# Series-resistance law for a showerhead reactor with inlet back-diffusion

A showerhead feeds precursor through a perforated plate onto a parallel wafer. The precursor flux into the film is set by three resistances in series: the surface reaction, transport across the gap, and the inlet. The inlet term arises because depletion of the gas in the gap spreads upstream, so that the gas at the plate face holds less precursor than the feed. The law is

$$
N=\frac{c_{\rm in}}{\dfrac1k+\dfrac{I}{D}+\dfrac{e^{-E(H)}}{V}},\qquad
E(z)=\int_0^z\frac{v(z')}{D}\,dz',\qquad
I=\int_0^H e^{-E(z)}\,dz .
$$

## 1. Premises and conventions

The height $z$ is measured upward from the wafer at $z=0$ to the plate face at $z=H$. The radius $r$ is measured from the common axis. The downward gas speed is $v$, so the upward velocity component is $-v$. The radial speed $u$ is positive outward. The number concentration of precursor is $c$, and the flux $N$ counts precursor molecules consumed per wafer area and time.

The derivation uses these premises:

1. The state is steady. Gas density, temperature and the diffusion coefficient $D$ are uniform in the gap.
2. The precursor is dilute. It diffuses by Fick's law, and its reaction does not drive a net gas flow through the wafer surface.
3. The downward speed depends on $z$ alone, with $v(0)=0$ and $v(H)=V>0$. Effects of the outer edge are left out.
4. No precursor reacts in the gas.
5. The surface reaction is first order with a uniform rate constant $k>0$, so $N=k\,c(0)$. The unit of $k$ is that of a speed.
6. The plate supplies gas evenly over its face. The feed concentration $c_{\rm in}$ is the number of precursor molecules supplied per volume of gas supplied, with the volume taken at the temperature and pressure of the gap. No precursor is lost inside the plate.

The speed $V$ is an average over the whole plate face, holes and solid together. The concentration at $z=H$ is likewise taken as uniform over the face.

## 2. From the flow field to an equation in one coordinate

At constant density, conservation of gas volume reads

$$
\frac1r\frac{\partial (r u)}{\partial r}-\frac{dv}{dz}=0 .
$$

Multiply by $r$ and integrate from the axis, where $ru=0$:

$$
u(r,z)=\frac r2\,v'(z).
$$

The radial speed is proportional to the radius. Now consider the precursor. Convection and diffusion together conserve it in the gas:

$$
\frac1r\frac{\partial (r u c)}{\partial r}-\frac{\partial (v c)}{\partial z}
-D\left[\frac1r\frac{\partial}{\partial r}\left(r\frac{\partial c}{\partial r}\right)+\frac{\partial^2 c}{\partial z^2}\right]=0 .
$$

The boundary data $k$, $V$ and $c_{\rm in}$ do not depend on $r$. We therefore look for a solution $c=c(z)$. The radial diffusion term then vanishes. The radial convection term becomes

$$
\frac{c}{r}\frac{\partial(ru)}{\partial r}=c\,v' .
$$

Insert this and expand the derivative of $vc$:

$$
c\,v'-(v'c+v\,c')-D\,c''=0 .
$$

The terms $c\,v'$ cancel, which leaves

$$
D\,c''+v\,c'=0. \tag{1}
$$

The radius has dropped out, so the radially uniform profile is consistent with the full equation. A uniform flux over the wafer follows from the premises.

The downward flux of precursor at height $z$ is

$$
\Phi(z)=v\,c+D\,c' .
$$

The diffusive part has a plus sign because a concentration that rises with height drives molecules downward. Differentiation and equation (1) give

$$
\Phi'(z)=v'c+v\,c'+D\,c''=v'(z)\,c(z). \tag{2}
$$

Thus $\Phi$ changes with height. Precursor enters at the top, and the radial flow carries part of it sideways before it reaches the wafer.

## 3. The two boundary conditions

**At the wafer.** Since $v(0)=0$, convection brings nothing through the surface itself. Diffusion supplies the reaction:

$$
D\,c'(0)=N=k\,c(0). \tag{3}
$$

**At the plate.** By premise 6, precursor arrives at the rate $Vc_{\rm in}$ per face area. In the steady state the same flux must leave the face into the gap:

$$
V c_{\rm in}=V c(H)+D\,c'(H). \tag{4}
$$

This condition fixes the flux and leaves the face concentration free. Solving for the difference gives

$$
c_{\rm in}-c(H)=\frac{D\,c'(H)}{V}.
$$

If the concentration rises toward the plate, $c(H)$ lies below $c_{\rm in}$.

A model of one hole shows how the feed value connects to the lower face value. Let the open fraction of the plate be $\varphi$, so that the speed in a hole is $V/\varphi$. Let $y$ be the distance upstream from the hole exit, take the same $D$ in the hole, and let the hole be long. The constant flux per open area is

$$
\frac V\varphi\,c_h+D\frac{dc_h}{dy}=\frac V\varphi\,c_{\rm in}.
$$

The solution with $c_h(0)=c(H)$ is

$$
c_h(y)=c_{\rm in}-\bigl[c_{\rm in}-c(H)\bigr]\exp\left(-\frac{V y}{\varphi D}\right).
$$

The deficit $c_{\rm in}-c_h$ reaches upstream over the length $\varphi D/V$. It diffuses against the flow, and this is the back-diffusion named in the law. Far upstream the concentration is $c_{\rm in}$. Multiplying the flux per open area by $\varphi$ gives $Vc_{\rm in}$ per face area, so equation (4) holds for every open fraction in this model.

## 4. Solving for the flux

Write equation (1) as a first-order equation for the gradient:

$$
\frac{d c'}{dz}=-\frac{v(z)}{D}\,c' .
$$

Its solution is $c'(z)=c'(0)\,e^{-E(z)}$, because $E(0)=0$ and $E'(z)=v/D$. Equation (3) gives $c'(0)=N/D$, hence

$$
c'(z)=\frac ND\,e^{-E(z)}. \tag{5}
$$

The gradient is positive, and so the concentration rises from the wafer to the plate. We can now write the concentration drop across each part of the path.

*Surface.* Equation (3) gives

$$
c(0)=N\,\frac1k .
$$

*Gap.* Integration of equation (5) from $0$ to $H$ gives

$$
c(H)-c(0)=N\,\frac ID .
$$

*Inlet.* Equation (5) at $z=H$, inserted into equation (4), gives

$$
c_{\rm in}-c(H)=\frac{D}{V}\,\frac ND\,e^{-E(H)}=N\,\frac{e^{-E(H)}}{V}.
$$

Add the three lines. The intermediate concentrations cancel:

$$
c_{\rm in}=N\left[\frac1k+\frac ID+\frac{e^{-E(H)}}{V}\right]. \tag{6}
$$

Division by the bracket yields the stated law. The three terms can be named

$$
R_s=\frac1k,\qquad R_g=\frac ID,\qquad R_{\rm in}=\frac{e^{-E(H)}}V .
$$

Each has the unit of time per length. Concentration plays the part of voltage and $N$ that of current. The analogy concerns the concentration drops: by equation (2), the local downward flux $\Phi$ is not the same at all heights. The number $N$ appears in every drop because equation (5) ties the gradient at each height to the wafer flux.

## 5. What the inlet term does

Suppose that the face concentration were set equal to $c_{\rm in}$. Equation (4) would be replaced by $c(H)=c_{\rm in}$, and the flux would become

$$
N_0=\frac{c_{\rm in}}{R_s+R_g}.
$$

The ratio of the two results is

$$
\frac{N_0}{N}=1+\frac{R_{\rm in}}{R_s+R_g}.
$$

The simpler condition overstates the deposition flux. It can also break the precursor balance. Take $v\ge0$ and define the Péclet number

$$
{\rm Pe}=\frac{VH}{D}.
$$

Then $E\ge0$ and $I\le H$, so $VR_g\le{\rm Pe}$. For ${\rm Pe}<1$ and $k\to\infty$, the simpler condition gives $N_0=c_{\rm in}/R_g>Vc_{\rm in}$. More precursor would enter the film than the feed supplies.

The law with the inlet term avoids this. Let $0\le v\le V$ throughout the gap. Then

$$
R_g=\int_0^H\frac{e^{-E}}D\,dz\ \ge\ \frac1V\int_0^H\frac vD\,e^{-E}\,dz
=\frac{1-e^{-E(H)}}V .
$$

The last step uses $E'=v/D$. Adding $R_{\rm in}$ gives

$$
R_g+R_{\rm in}\ge\frac1V,
\qquad\text{so}\qquad
N\le\frac{c_{\rm in}}{1/k+1/V}<Vc_{\rm in}. \tag{7}
$$

The middle expression has a direct meaning. It is the flux from a gap in which the gas is fully mixed at concentration $c_m$: supply $Vc_{\rm in}$ equals outflow $Vc_m$ plus deposition $kc_m$. Solving for $kc_m$ reproduces it. Under the stated premises, full mixing is therefore an upper bound on the deposition flux.

The series form also gives the sensitivity to the surface reaction. Change $k$ uniformly over the wafer and keep the flow and $D$ fixed. Differentiation of equation (6) gives

$$
\frac{d\ln N}{d\ln k}=\frac{R_s}{R_s+R_g+R_{\rm in}} . \tag{8}
$$

The surface share of the total resistance is the fraction of a small relative change in $k$ that reaches the flux.

## 6. A velocity profile for slow viscous flow

The law holds for any $v(z)$ that meets the premises. To obtain numbers, we add three premises: viscosity is constant, inertia is left out of the momentum balance, and the gas has no radial slip at the wafer or at the plate face.

With $u=rv'/2$ and upward velocity $-v$, the Stokes equations for pressure $p$ and viscosity $\mu$ are

$$
\frac{\partial p}{\partial r}=\frac{\mu r}{2}\,v''',\qquad
\frac{\partial p}{\partial z}=-\mu\,v'' .
$$

In the first equation, the radial part of the viscous term vanishes because $u$ is linear in $r$. Differentiate the first equation with respect to $z$ and the second with respect to $r$. The mixed pressure derivatives are equal, and the second one is zero. Hence

$$
v''''=0 .
$$

The speed is a cubic in $s=z/H$. The wafer conditions $v(0)=v'(0)=0$ remove the constant and linear terms, leaving $v=V(a s^2+b s^3)$. The plate conditions $v(H)=V$ and $v'(H)=0$ require

$$
a+b=1,\qquad 2a+3b=0 .
$$

Thus $a=3$, $b=-2$, and

$$
v=V(3s^2-2s^3). \tag{9}
$$

This profile increases from $0$ to $V$, so the bound (7) applies. Integration gives

$$
E={\rm Pe}\left(s^3-\frac{s^4}2\right),\qquad E(H)=\frac{\rm Pe}2 .
$$

Define the dimensionless gap integral

$$
J({\rm Pe})=\int_0^1\exp\left[-{\rm Pe}\left(s^3-\frac{s^4}{2}\right)\right]ds .
$$

Since $I=HJ$, the two transport resistances are

$$
R_g=\frac{H}{D}\,J({\rm Pe}),\qquad R_{\rm in}=\frac{e^{-{\rm Pe}/2}}V . \tag{10}
$$

### Small Péclet number

Expand both exponentials. The first moment needed is

$$
\int_0^1\left(s^3-\frac{s^4}{2}\right)ds=\frac14-\frac1{10}=\frac3{20}.
$$

Since $VH/D={\rm Pe}$,

$$
V(R_g+R_{\rm in})={\rm Pe}\left(1-\frac{3\,{\rm Pe}}{20}\right)
+1-\frac{\rm Pe}2+\frac{{\rm Pe}^2}8+O({\rm Pe}^3).
$$

Collecting terms gives

$$
V(R_g+R_{\rm in})=1+\frac{\rm Pe}2-\frac{{\rm Pe}^2}{40}+O({\rm Pe}^3). \tag{11}
$$

As ${\rm Pe}\to0$ at fixed $k/V$, the flux approaches the fully mixed value in equation (7). The leading $1$ comes from the inlet term. Dropping that term would remove the supply limit itself.

### Large Péclet number

Set $s={\rm Pe}^{-1/3}x$. Then

$$
J={\rm Pe}^{-1/3}\int_0^{{\rm Pe}^{1/3}}
\exp\left(-x^3+\frac{x^4}{2\,{\rm Pe}^{1/3}}\right)dx .
$$

Within the range of integration $x\le{\rm Pe}^{1/3}$, so the integrand is at most $e^{-x^3/2}$. This bound is integrable, and the limit may be taken under the integral:

$$
{\rm Pe}^{1/3}J\to\int_0^\infty e^{-x^3}dx=\Gamma\left(\frac43\right). \tag{12}
$$

The ratio of inlet to gap resistance is

$$
\frac{R_{\rm in}}{R_g}=\frac{e^{-{\rm Pe}/2}}{{\rm Pe}\,J}.
$$

By equation (12), it tends to zero as ${\rm Pe}\to\infty$. The face concentration then approaches the feed value.

## 7. Illustration: cobalt from a carbonyl precursor at 1 Torr

Consider a model process that deposits cobalt from dicobalt octacarbonyl, Co₂(CO)₈. The gas in the gap is at 400 K and 1 Torr, with a precursor mole fraction of 0.002 in the feed. The gap is 15 mm and the face-averaged speed is 15 cm/s at gap conditions. The diffusion coefficient is assumed to be 60 cm²/s and the surface rate constant 20 cm/s. We also assume that both cobalt atoms of each reacting molecule stay in the film. The flow follows equation (9).

**Feed concentration.** With the ideal-gas law and mole fraction $x_p$,

$$
c_{\rm in}=\frac{x_p P}{k_{\rm B}T},
$$

which gives 4.83 × 10¹⁹ m⁻³.

**Péclet number and gap integral.** The inputs give ${\rm Pe}=VH/D$ = 0.375. Numerical integration gives $J$ = 0.947.

**Resistances.** Equation (10) and $R_s=1/k$ give:

| Part of the path | Resistance (s/m) | Share of total (%) |
|---|---:|---:|
| Surface reaction, $R_s$ | 5 | 38.8 |
| Gap transport, $R_g$ | 2.37 | 18.4 |
| Inlet, $R_{\rm in}$ | 5.53 | 42.9 |
| Total | 12.9 | 100 |

The inlet is the largest of the three resistances in this model.

**Flux.** Division of $c_{\rm in}$ by the total resistance gives a precursor flux of 3.74 molecules per nm² and second. With two cobalt atoms per molecule, the film gains 7.49 cobalt atoms per nm² and second.

**Concentrations.** At the plate face, $c(H)/c_{\rm in}=1-R_{\rm in}/(R_s+R_g+R_{\rm in})$ = 0.571. At the wafer, $c(0)/c_{\rm in}=R_s/(R_s+R_g+R_{\rm in})$ = 0.388.

**Precursor balance.** The deposited fraction of the feed is $N/(Vc_{\rm in})$ = 0.517. Integration of equation (2) over the gap gives the fraction carried out radially:

$$
\frac{1}{Vc_{\rm in}}\int_0^H v'(z)\,c(z)\,dz .
$$

Its value is 0.483. The two fractions add to 1, as conservation requires.

**Effect of the inlet condition.** Setting the face concentration equal to the feed concentration would multiply the calculated flux by 1.75. The fully mixed bound in equation (7) is 1.11 times the flux found here.

The flux $N$ from the series law drops toward zero as the gas speed $V$ is lowered, whereas $N_0$, calculated with the face concentration set to $c_{\rm in}$, levels off at a finite value. Both are plotted against $V$ together with the fully mixed bound, for the feed concentration above, a gap of 15 mm, $D$ = 60 cm²/s and $k$ = 20 cm/s. The series law follows the mixed bound at low speed and joins $N_0$ at high speed, where the inlet resistance dies out.

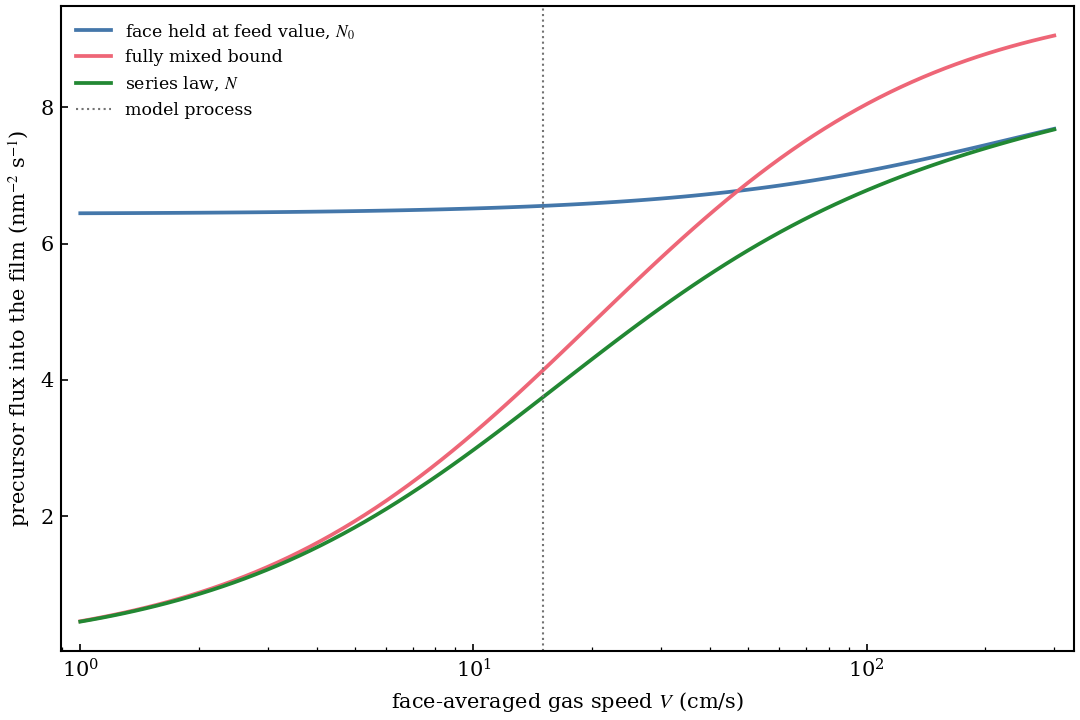

**Sensitivity.** By equation (8), a uniform rise of 1% in $k$ raises the cobalt flux by 0.39% to first order. The gap and inlet resistances take up the rest of the change.